# The 1/Z expansion and the Layzer screening constant: margin comments

**Premises and units.** An atom or ion has $N$ electrons and a fixed point nucleus of charge $Z$. The Hamiltonian is nonrelativistic. Energies are in hartree and lengths in bohr:

$$H=\sum_i\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac1{r_{ij}} .$$

A *sector* is the set of antisymmetric states with given $L$, $S$, $M_L$, $M_S$ and parity. $H$ does not connect different sectors. The claims annotated below are

$$E=E_0Z^2+E_1Z+E_2+O(1/Z),\qquad E\approx E_0(Z-\sigma)^2,\qquad \sigma=-\frac{E_1}{2E_0}.$$

## 1. "Scale the lengths by 1/Z"

Put $\mathbf r_i=\boldsymbol\rho_i/Z$. Then $\nabla_{r_i}=Z\nabla_{\rho_i}$, so the kinetic energy gains a factor $Z^2$. The nuclear attraction becomes $-Z^2/\rho_i$, but the repulsion becomes $Z/\rho_{ij}$, with one factor of $Z$ fewer. Hence

$$H=Z^2\,(h_0+\lambda W),\qquad \lambda=\frac1Z,$$

$$h_0=\sum_i\left(-\tfrac12\nabla_{\rho_i}^2-\frac1{\rho_i}\right),\qquad W=\sum_{i<j}\frac1{\rho_{ij}} .$$

With the factor $Z^{3N/2}$ in the wave function, the change of variables preserves norms. It treats all electrons alike and commutes with rotations and inversion, so it also preserves the sector. Every eigenvalue is therefore $E(Z)=Z^2\varepsilon(1/Z)$, where $\varepsilon(\lambda)$ is an eigenvalue of $h_0+\lambda W$.

## 2. "Expand in powers of 1/Z"

A power series needs a reason, because $W$ is unbounded. Hardy's inequality in three dimensions gives

$$\left\|\frac{\psi}{\rho_{ij}}\right\|\le2\,\|\nabla_i\psi\| .$$

Integration by parts and the Cauchy–Schwarz inequality give, for any $\delta>0$,

$$\|\nabla_i\psi\|^2\le\|\psi\|\,\|\nabla_i^2\psi\|\le\left(\delta\|\nabla_i^2\psi\|+\frac{\|\psi\|}{4\delta}\right)^2 .$$

The last step is $(a+b)^2\ge4ab$. Thus $W$ is bounded relative to the kinetic energy with an arbitrarily small coefficient. The same argument covers $1/\rho_i$, so the kinetic energy is in turn bounded relative to $h_0$, and $W$ has relative bound zero with respect to $h_0$.

The Kato–Rellich theory of analytic perturbations now applies to an eigenvalue $E_0$ of $h_0$ that is isolated and of finite multiplicity in its sector. It continues into finitely many branches, analytic near $\lambda=0$, with analytic eigenvectors:

$$\varepsilon(\lambda)=E_0+E_1\lambda+E_2\lambda^2+O(\lambda^3).$$

Multiplication by $Z^2$ gives the stated expansion as $Z\to\infty$ at fixed $N$.

Isolation is a premise to check. For $1s^2$, $E_0=-1$, while the continuum of $h_0$ starts at $-1/2$ and the next level is $-5/8$. For $1s^22s$, $E_0=-9/8$, the next level is $-1-1/18$ and the continuum starts at $-1$. Both levels are isolated.

## 3. "The leading term is hydrogenic"

The operator $h_0$ is a sum of hydrogen Hamiltonians with unit nuclear charge. A determinant of hydrogen spin-orbitals is therefore an eigenfunction, and its eigenvalue is the sum of the orbital energies:

$$E_0=-\sum_i\frac1{2n_i^2}.$$

The value depends on the $n_i$ but not on the $l_i$. This degeneracy is why the next comment is needed.

## 4. "Diagonalise within the complex"

Insert $\psi=\psi_0+\lambda\psi_1+\dots$ into $(h_0+\lambda W)\psi=\varepsilon\psi$. The terms linear in $\lambda$ are

$$(h_0-E_0)\psi_1=(E_1-W)\psi_0 .$$

Let $P$ project onto the eigenspace of $E_0$ in the sector. Since $P(h_0-E_0)=0$ and $P\psi_0=\psi_0$,

$$PWP\,\psi_0=E_1\psi_0 .$$

So $E_1$ is an eigenvalue of the repulsion matrix in this space, and $\psi_0$ is the matching eigenvector. In particular $E_1=\langle\psi_0|W|\psi_0\rangle$ for normalised $\psi_0$.

The *complex* consists of the configurations with the same set of $n_i$ and the same parity. Its part in the sector is the whole eigenspace if no other set of $n_i$ gives the same $\sum1/n_i^2$.

- For $1s^2$ the sum is 2, which requires both $n_i=1$. The block is $1\times1$.
- For $1s^22s$ the sum is $9/4$. With fewer than two electrons in $n=1$ it would be at most $3/2$, so the set is $\{1,1,2\}$. The configuration $1s^22p$ has the other parity, and the block is again $1\times1$.
- For $1s^22s^2\,{}^1S$ the complex also contains $1s^22p^2\,{}^1S$. Here a $2\times2$ matrix must be diagonalised.

## 5. "For 1s² the repulsion is 5/8"

The radial density of a $1s$ electron at unit charge is $4\rho^2e^{-2\rho}$. A spherical shell acts outside itself as a point charge and gives a constant potential inside. The potential of the $1s$ cloud is thus

$$\Phi(\rho)=\frac1\rho\int_0^\rho4x^2e^{-2x}dx+\int_\rho^\infty4x\,e^{-2x}dx .$$

The two integrals are $1-(1+2\rho+2\rho^2)e^{-2\rho}$ and $(1+2\rho)e^{-2\rho}$. Their combination is

$$\Phi(\rho)=\frac1\rho-\left(1+\frac1\rho\right)e^{-2\rho}.$$

Averaging over the second electron gives

$$E_1=4\int_0^\infty\rho e^{-2\rho}d\rho-4\int_0^\infty(\rho^2+\rho)e^{-4\rho}d\rho=1-4\left(\frac1{32}+\frac1{16}\right)=\frac58 .$$

The spins are antiparallel, so there is no exchange term.

## 6. "For 1s²2s add direct and exchange terms"

The normalised radial functions, multiplied by $\rho$, are

$$P_{1s}=2\rho e^{-\rho},\qquad P_{2s}=\frac{\rho}{\sqrt2}\left(1-\frac\rho2\right)e^{-\rho/2}.$$

The direct integral is the $2s$ density averaged over $\Phi$:

$$J=\frac12\int_0^\infty\left(\rho-\rho^2+\frac{\rho^3}4\right)e^{-\rho}d\rho-\frac12\int_0^\infty\left(\rho-\frac{3\rho^3}4+\frac{\rho^4}4\right)e^{-3\rho}d\rho .$$

The two terms are $1/4$ and $13/324$, so $J=17/81$.

For exchange, use the overlap density $g=P_{1s}P_{2s}=\sqrt2\,\rho^2(1-\rho/2)e^{-3\rho/2}$. Differentiation confirms

$$\int_0^\rho g(x)\,dx=\frac{\sqrt2}{3}\rho^3e^{-3\rho/2}.$$

The double integral over $1/\max(\rho,\rho')$ is twice the part with $\rho'<\rho$:

$$K=2\int_0^\infty\frac{g(\rho)}\rho\,\frac{\sqrt2}{3}\rho^3e^{-3\rho/2}d\rho=\frac43\int_0^\infty\left(\rho^4-\frac{\rho^5}2\right)e^{-3\rho}d\rho=\frac{16}{729}.$$

The $2s$ electron repels two $1s$ electrons, and one of them has parallel spin. The Slater–Condon rules give

$$E_1=\frac58+2J-K .$$

Its value is 1.0228. With $E_0=-9/8$ the screening constant is $\sigma=4E_1/9$, or 0.4546.

## 7. "Complete the square"

Expand the proposed form:

$$E_0(Z-\sigma)^2=E_0Z^2-2E_0\sigma Z+E_0\sigma^2 .$$

Agreement in the term linear in $Z$ requires $-2E_0\sigma=E_1$, which fixes $\sigma=-E_1/(2E_0)$. Since $E_0<0$ and $W>0$, $\sigma$ is positive. For $1s^2$ it is $5/16$. The remainder is

$$E-E_0(Z-\sigma)^2=E_2-E_0\sigma^2+O(1/Z).$$

The square therefore reproduces two coefficients of the series. Its constant term $E_0\sigma^2$ is not $E_2$ by construction. The form also reads

$$E_0(Z-\sigma)^2=-\sum_i\frac{(Z-\sigma)^2}{2n_i^2},$$

so $\sigma$ is one number shared by all electrons of the state.

## 8. "Why keep the square, and not the two terms?"

Matching coefficients does not choose between $E_0Z^2+E_1Z$ and the square. The variational principle does, for the lowest state of a sector. Take $\psi_0$ from comment 4, with the lowest $E_0$ of the sector and the lowest $E_1$ in its block. Use the trial function

$$\psi_\zeta(\mathbf r_1,\dots,\mathbf r_N)=\zeta^{3N/2}\,\psi_0(\zeta\mathbf r_1,\dots,\zeta\mathbf r_N).$$

Let $t$ and $v$ be the kinetic energy and the nuclear attraction of $\psi_0$ in $h_0$. Under the scaling, $\langle h_0\rangle=\zeta^2t+\zeta v$. This is stationary at $\zeta=1$, because $\psi_0$ is an eigenfunction of $h_0$. So $2t+v=0$, and together with $t+v=E_0$ this yields $t=-E_0$ and $v=2E_0$.

For the full $H$ the attraction carries the factor $Z$, and the repulsion scales as $\zeta$:

$$\langle H\rangle=-E_0\zeta^2+2E_0Z\zeta+E_1\zeta .$$

Substitute $E_1=-2E_0\sigma$ and complete the square in $\zeta$:

$$\langle H\rangle=E_0(Z-\sigma)^2-E_0\,(\zeta-Z+\sigma)^2 .$$

Since $-E_0>0$, the minimum for $Z>\sigma$ lies at $\zeta=Z-\sigma$. The unscreened choice $\zeta=Z$ returns the two-term series. Hence

$$E\le E_0(Z-\sigma)^2<E_0Z^2+E_1Z .$$

The square is the closer of the two to the lowest energy of the sector. Comparing the constant terms as $Z\to\infty$ gives $E_2\le E_0\sigma^2$, which for $1s^2$ means $E_2\le-25/256$.

The screened choice $\zeta=Z-\sigma$ gives a lower energy than the unscreened choice $\zeta=Z$, as the plot of $\langle H\rangle$ against $\zeta$ shows for $1s^2$ with $Z=3$ held fixed. The square, -7.2227 hartree, is the minimum of the curve at $\zeta=$ 2.6875, while the two-term value, -7.1250 hartree, lies higher on its right branch.

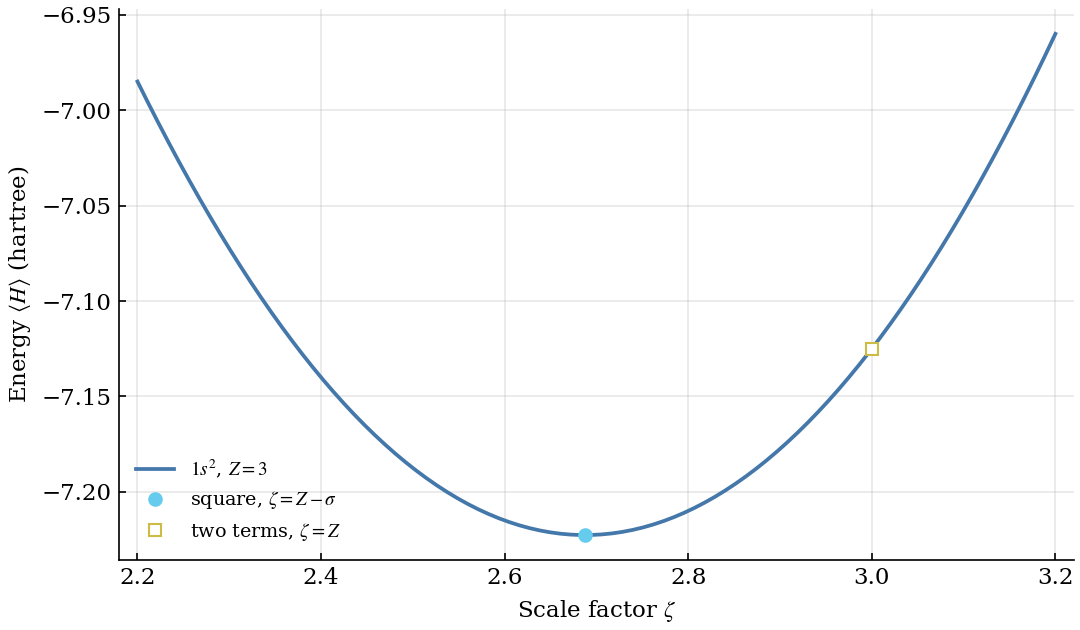

## 9. Numerical illustration: Li⁺ to O⁶⁺

For $1s^2$ the two expressions are $-Z^2+5Z/8$ and $-(Z-5/16)^2$. The ion left after removal of one electron has the energy $-Z^2/2$ under the premises used here. The upper bound on $E$ thus becomes a lower bound on the ionisation energy:

$$I\ge\left(Z-\frac5{16}\right)^2-\frac{Z^2}2 .$$

The right side is positive if $Z(1-1/\sqrt2)>5/16$, which holds for $Z\ge3$. The bound on $E$ then lies below the continuum, which starts at $-Z^2/2$ by the HVZ theorem, so a bound ground state exists for each ion in the table.

| Ion | $Z$ | Two terms (hartree) | $-(Z-\sigma)^2$ (hartree) | Lower bound on $I$ (eV) |
|---|---|---|---|---|
| Li⁺ | 3 | -7.1250 | -7.2227 | 74.09 |
| Be²⁺ | 4 | -13.5000 | -13.5977 | 152.32 |
| B³⁺ | 5 | -21.8750 | -21.9727 | 257.76 |
| C⁴⁺ | 6 | -32.2500 | -32.3477 | 390.42 |
| N⁵⁺ | 7 | -44.6250 | -44.7227 | 550.29 |
| O⁶⁺ | 8 | -59.0000 | -59.0977 | 737.36 |

In every row the square lies below the two-term value by $\sigma^2=25/256$ hartree, or 2.66 eV. Relative to the magnitude of the square this difference is $\sigma^2/(Z-\sigma)^2$. It falls from 1.35 percent in Li⁺ to 0.165 percent in O⁶⁺.